\section{Finite-width correction for a periodic Gaussian defect charge}

A charged defect in a periodically repeated cell interacts with its images and with the uniform background that neutralises the cell. For a Gaussian charge in a cubic cell, the difference between the isolated and the periodic electrostatic energy consists of a point-charge term of order $1/L$, a width term of order $s^2/L^3$, and a remainder that is exponentially small in $(L/s)^2$.

\subsection{Model and result}

Gaussian units are used; in SI units $q^2$ is replaced by $q^2/(4\pi\varepsilon_0)$. The defect has the rigid charge density
\begin{equation}
\rho(\mathbf r)=\frac{q}{(2\pi s^2)^{3/2}}\,e^{-r^2/(2s^2)},
\end{equation}
so $s$ is the standard deviation along each axis. The medium responds linearly, with one scalar dielectric constant $\varepsilon$ at all positions and wave vectors. The cell has edge $L$ and volume $V=L^3$; $\mathbf R$ runs over the lattice vectors and $\mathbf G$ over the reciprocal lattice vectors. The periodic density, including the background, is
\begin{equation}
n(\mathbf r)=\sum_{\mathbf R}\rho(\mathbf r-\mathbf R)-\frac{q}{V}.
\end{equation}
Its periodic potential obeys $\varepsilon\nabla^2\phi=-4\pi n$, and the energy per cell is
\begin{equation}
E_{\rm per}=\frac12\int_V n\,\phi\,d^3r .
\end{equation}
Since $n$ integrates to zero over the cell, a constant added to $\phi$ leaves $E_{\rm per}$ unchanged. We choose $\phi$ with zero cell average. The isolated energy $E_{\rm iso}$ is half the integral of $\rho$ times its own potential, which vanishes at infinity.

It is convenient to work with the scaled difference
\begin{equation}
D(s)=\frac{2\varepsilon}{q^2}\left(E_{\rm iso}-E_{\rm per}\right),
\qquad
\alpha=L\lim_{s\to0^+}D(s).
\end{equation}
The product $LD$ depends on $s/L$ alone, so $\alpha$ is a pure number. Both derivations below show that the limit exists, and both give
\begin{equation}
D(s)=\frac{\alpha}{L}-\frac{4\pi s^2}{L^3}
+\sum_{\mathbf R\ne0}\frac{1}{R}\,{\rm erfc}\!\left(\frac{R}{2s}\right).
\label{eq:exact}
\end{equation}

The last sum is bounded with ${\rm erfc}(x)\le e^{-x^2}$ for $x\ge0$. Write $R=L|\mathbf n|$ with integer vectors $\mathbf n$, and $a=L^2/(4s^2)$. For $a\ge1$ and $\mathbf n\neq 0$ one has $e^{-an^2}\le e^{-(a-1)}e^{-n^2}$, hence
\begin{equation}
0\le\sum_{\mathbf R\ne0}\frac{1}{R}\,{\rm erfc}\!\left(\frac{R}{2s}\right)
\le\frac{C}{L}\,e^{-L^2/(4s^2)},
\qquad
C=e\sum_{\mathbf n\ne0}e^{-n^2},
\label{eq:bound}
\end{equation}
with $C=$ 12.4. Multiplication of (\ref{eq:exact}) by $q^2/(2\varepsilon)$ therefore gives
\begin{equation}
\boxed{\;
E_{\rm iso}-E_{\rm per}
=\frac{\alpha q^2}{2\varepsilon L}
-\frac{2\pi q^2s^2}{\varepsilon L^3}
+O\!\left(\frac{q^2}{\varepsilon L}e^{-L^2/(4s^2)}\right).
\;}
\label{eq:result}
\end{equation}

\subsection{First derivation: reciprocal space}

\paragraph{The two energies.} The Fourier coefficients of $n$ are
\begin{equation}
n_{\mathbf G}=\int_V n\,e^{-i\mathbf G\cdot\mathbf r}\,d^3r
=q\,e^{-G^2s^2/2}\quad(\mathbf G\ne0),\qquad n_{\mathbf 0}=0 .
\end{equation}
Poisson's equation gives $\phi_{\mathbf G}=4\pi n_{\mathbf G}/(\varepsilon G^2)$, and Parseval's theorem gives
\begin{equation}
E_{\rm per}=\frac{q^2}{2\varepsilon}\,S(s^2),\qquad
S(t)=\frac{4\pi}{V}\sum_{\mathbf G\ne0}\frac{e^{-G^2t}}{G^2}.
\end{equation}
For the isolated charge the sum becomes an integral:
\begin{equation}
E_{\rm iso}=\frac{q^2}{2\varepsilon}\int\frac{d^3k}{(2\pi)^3}\,
\frac{4\pi}{k^2}\,e^{-k^2s^2}
=\frac{q^2}{2\varepsilon}\,\frac{2}{\pi}\int_0^\infty e^{-k^2s^2}dk
=\frac{q^2}{2\sqrt{\pi}\,\varepsilon s}.
\end{equation}
With $t=s^2$, therefore, $D=1/\sqrt{\pi t}-S(t)$.

\paragraph{Dependence on the width.} For $t$ above any positive bound, the series for $S$ and its term-by-term derivative converge uniformly. Differentiation removes the factor $1/G^2$:
\begin{equation}
\frac{dD}{dt}=-\frac{1}{2\sqrt\pi\,t^{3/2}}
+\frac{4\pi}{V}\left(\sum_{\mathbf G}e^{-G^2t}-1\right).
\end{equation}
The sum now includes $\mathbf G=0$, and the $-1$ compensates for that term. Poisson's summation formula reads
\begin{equation}
\sum_{\mathbf G}e^{-G^2t}
=\frac{V}{(4\pi t)^{3/2}}\sum_{\mathbf R}e^{-R^2/(4t)} .
\end{equation}
Because $4\pi/(4\pi t)^{3/2}=1/(2\sqrt\pi\,t^{3/2})$, the term $\mathbf R=0$ cancels the contribution of the isolated charge. What remains is
\begin{equation}
\frac{dD}{dt}=-\frac{4\pi}{V}
+\sum_{\mathbf R\ne0}\frac{e^{-R^2/(4t)}}{2\sqrt\pi\,t^{3/2}} .
\end{equation}

\paragraph{Integration.} Each term of the sum is a derivative,
\begin{equation}
\frac{d}{dt}\left[\frac1R\,{\rm erfc}\!\left(\frac{R}{2\sqrt t}\right)\right]
=\frac{e^{-R^2/(4t)}}{2\sqrt\pi\,t^{3/2}},
\end{equation}
and the bracket vanishes as $t\to0^+$. The terms are non-negative, so the sum and the integral over $t$ may be interchanged. By (\ref{eq:bound}) the integrated sum is finite; hence $dD/dt$ is integrable down to $t=0$ and the limit defining $\alpha$ exists. Integration from $0$ to $s^2$ gives (\ref{eq:exact}).

\paragraph{The value of $\alpha$.} Since (\ref{eq:exact}) holds at every width, any width may be used to evaluate $\alpha$. At $s^2=L^2/(4\pi)$ one has $1/(\sqrt\pi s)=2/L$ and $4\pi s^2/L^3=1/L$, so that
\begin{equation}
\alpha=3-\sum_{\mathbf n\ne0}\left[
\frac{{\rm erfc}(\sqrt\pi\,|\mathbf n|)}{|\mathbf n|}
+\frac{e^{-\pi n^2}}{\pi n^2}\right].
\label{eq:alpha}
\end{equation}
The sum gives $\alpha=$ 2.83730.

\subsection{Second derivation: Gauss's law in real space}

\paragraph{The energy as an average over separations.} Let $g$ be the periodic function with zero cell average that obeys
\begin{equation}
\nabla^2g(\mathbf r)=-4\pi\left[\sum_{\mathbf R}\delta(\mathbf r-\mathbf R)-\frac1V\right].
\end{equation}
It is the potential, for $\varepsilon=1$, of a lattice of unit point charges with background. The zero averages of $g$ and $\phi$ remove the explicit background terms from the energy. Folding the integrals over the cell out to all space then gives
\begin{equation}
E_{\rm per}=\frac1{2\varepsilon}\iint\rho(\mathbf r)\rho(\mathbf r')\,
g(\mathbf r-\mathbf r')\,d^3r\,d^3r' .
\end{equation}
The isolated energy has the same form, with $1/|\mathbf r-\mathbf r'|$ in place of $g$. The separation $\mathbf u=\mathbf r-\mathbf r'$ of two independent Gaussian points has variance $2s^2$ along each axis. With $h(\mathbf u)=g(\mathbf u)-1/u$,
\begin{equation}
D=-\int w(u)\,h(\mathbf u)\,d^3u,\qquad
w(u)=\frac{e^{-u^2/(4s^2)}}{(4\pi s^2)^{3/2}} .
\end{equation}
The weight $w$ is spherical, so $h$ may be replaced by its average $\bar h(u)$ over the sphere of radius $u$.

\paragraph{The spherical average.} Subtraction of $1/u$ removes the point charge at the origin. Near the origin $\nabla^2h=4\pi/V$, and $h$ is smooth there. The divergence theorem for a ball of radius $u$ that contains $N(u)$ lattice points other than the origin gives
\begin{equation}
4\pi u^2\,\frac{d\bar h}{du}
=\frac{4\pi}{V}\,\frac{4\pi u^3}{3}-4\pi N(u).
\end{equation}
Division by $4\pi u^2$ and integration from the origin yield
\begin{equation}
\bar h(u)=h(0)+\frac{2\pi u^2}{3V}
-\sum_{0<R<u}\left(\frac1R-\frac1u\right).
\label{eq:hbar}
\end{equation}
The quadratic term comes from the background. The sum is empty for $u\le L$.

\paragraph{The Gaussian averages.} The mean square separation is
\begin{equation}
\int w\,u^2\,d^3u=3\times2s^2=6s^2,
\end{equation}
so the quadratic term of $\bar h$ averages to $4\pi s^2/V$. For an image at distance $R$, set $v=u/(2s)$ and $x=R/(2s)$. Then
\begin{align}
\int_R^\infty4\pi u^2w\left(\frac1R-\frac1u\right)du
&=\frac{2}{\sqrt\pi\,s}\int_x^\infty v^2e^{-v^2}
\left(\frac1x-\frac1v\right)dv\nonumber\\
&=\frac{2}{\sqrt\pi\,s}\left[\frac{e^{-x^2}}2
+\frac{\sqrt\pi}{4x}\,{\rm erfc}(x)-\frac{e^{-x^2}}2\right]\nonumber\\
&=\frac1R\,{\rm erfc}\!\left(\frac R{2s}\right).
\end{align}
Inserting these averages with the overall minus sign gives
\begin{equation}
D=-h(0)-\frac{4\pi s^2}{V}
+\sum_{\mathbf R\ne0}\frac1R\,{\rm erfc}\!\left(\frac R{2s}\right).
\end{equation}
As $s\to0^+$ the last two terms vanish, the sum by (\ref{eq:bound}). Hence $\alpha=-L\,h(0)$, and (\ref{eq:exact}) follows again. In this form $-\alpha/L$ is the potential at a unit point charge due to all its images and the background.

\subsection{A model oxygen vacancy in MgO}

Take as a model of an oxygen vacancy in MgO a Gaussian charge of assumed width $s=$ 0.1 nm and assumed charge $q=$ 2$e$, in a cubic cell of assumed edge $L=$ 1.2 nm. The medium has the static dielectric constant 9.8 of MgO (room temperature; compiled value, Hong 2013). The table lists the two terms of (\ref{eq:result}) for this cell and for one with twice the edge.

\begin{center}
\begin{tabular}{cccc}
\hline
$L$ (nm) & $\alpha q^2/(2\varepsilon L)$ (eV) & $2\pi q^2s^2/(\varepsilon L^3)$ (eV) & $E_{\rm iso}-E_{\rm per}$ (eV)\\
\hline
1.2 & 0.6948 & 0.0214 & 0.6735\\
2.4 & 0.3474 & 0.0027 & 0.3447\\
\hline
\end{tabular}
\end{center}

For the smaller cell, the reciprocal-space expressions give $E_{\rm iso}=$ 1.6580 eV and $E_{\rm per}=$ 0.9845 eV, whose difference agrees with the table. By (\ref{eq:bound}), the remainder in this cell is at most 7.1 × 10⁻¹⁶ eV.

The difference is positive, so it is added to the periodic energy to obtain the isolated one. If the point-charge term alone is added, the estimate of $E_{\rm iso}$ is too high by the width term, less the exponentially small remainder. Doubling the edge halves the point-charge term and divides the width term by eight. The ratio of the width term to the point-charge term is $4\pi s^2/(\alpha L^2)$, independent of $q$ and $\varepsilon$; in the smaller cell it is 3.08 per cent.

The scaled difference $LD=2\varepsilon L(E_{\rm iso}-E_{\rm per})/q^2$ is plotted against $s/L$, the only parameter on which it depends, for the full result (\ref{eq:exact}), for the point-charge and width terms together, and for the point-charge term alone. At the smaller MgO cell, marked at $s/L=$ 0.0833, the first two curves coincide, while the point-charge term alone lies slightly above them. For much broader charges the two-term curve falls visibly below the full result, because the remainder is no longer small.

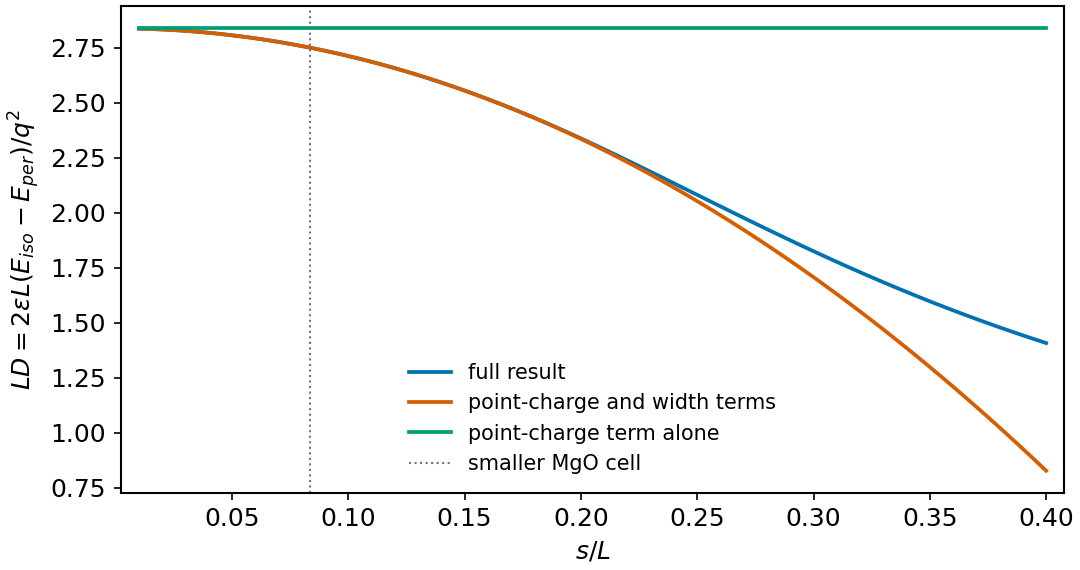

\subsection{What each route assumes}

Both routes assume a rigid charge density, a linear medium with one scalar $\varepsilon$, a uniform neutralising background, and an isolated potential that vanishes at infinity.

The reciprocal-space route uses the Gaussian form from the start, through the factor $e^{-G^2s^2}$. It also needs term-by-term differentiation of the Fourier series and Poisson's summation formula. It does not need the potential at any point in space.

The real-space route assumes the existence of the periodic potential $g$ and uses the divergence theorem. The Gaussian form enters through the weight $w$ and its averages. For any other spherical density of total charge $q\neq0$ that vanishes beyond a radius smaller than $L/2$, all separations are smaller than $L$ and the sum in (\ref{eq:hbar}) is empty. The mean square separation is then $2\langle r^2\rangle$, with $\langle r^2\rangle=q^{-1}\int\rho\,r^2\,d^3r$, and
\begin{equation}
E_{\rm iso}-E_{\rm per}
=\frac{\alpha q^2}{2\varepsilon L}
-\frac{2\pi q^2\langle r^2\rangle}{3\varepsilon L^3}
\end{equation}
without a remainder. For the Gaussian, $\langle r^2\rangle=3s^2$ turns the second term into the width term of (\ref{eq:result}), while the tails supply the exponentially small remainder.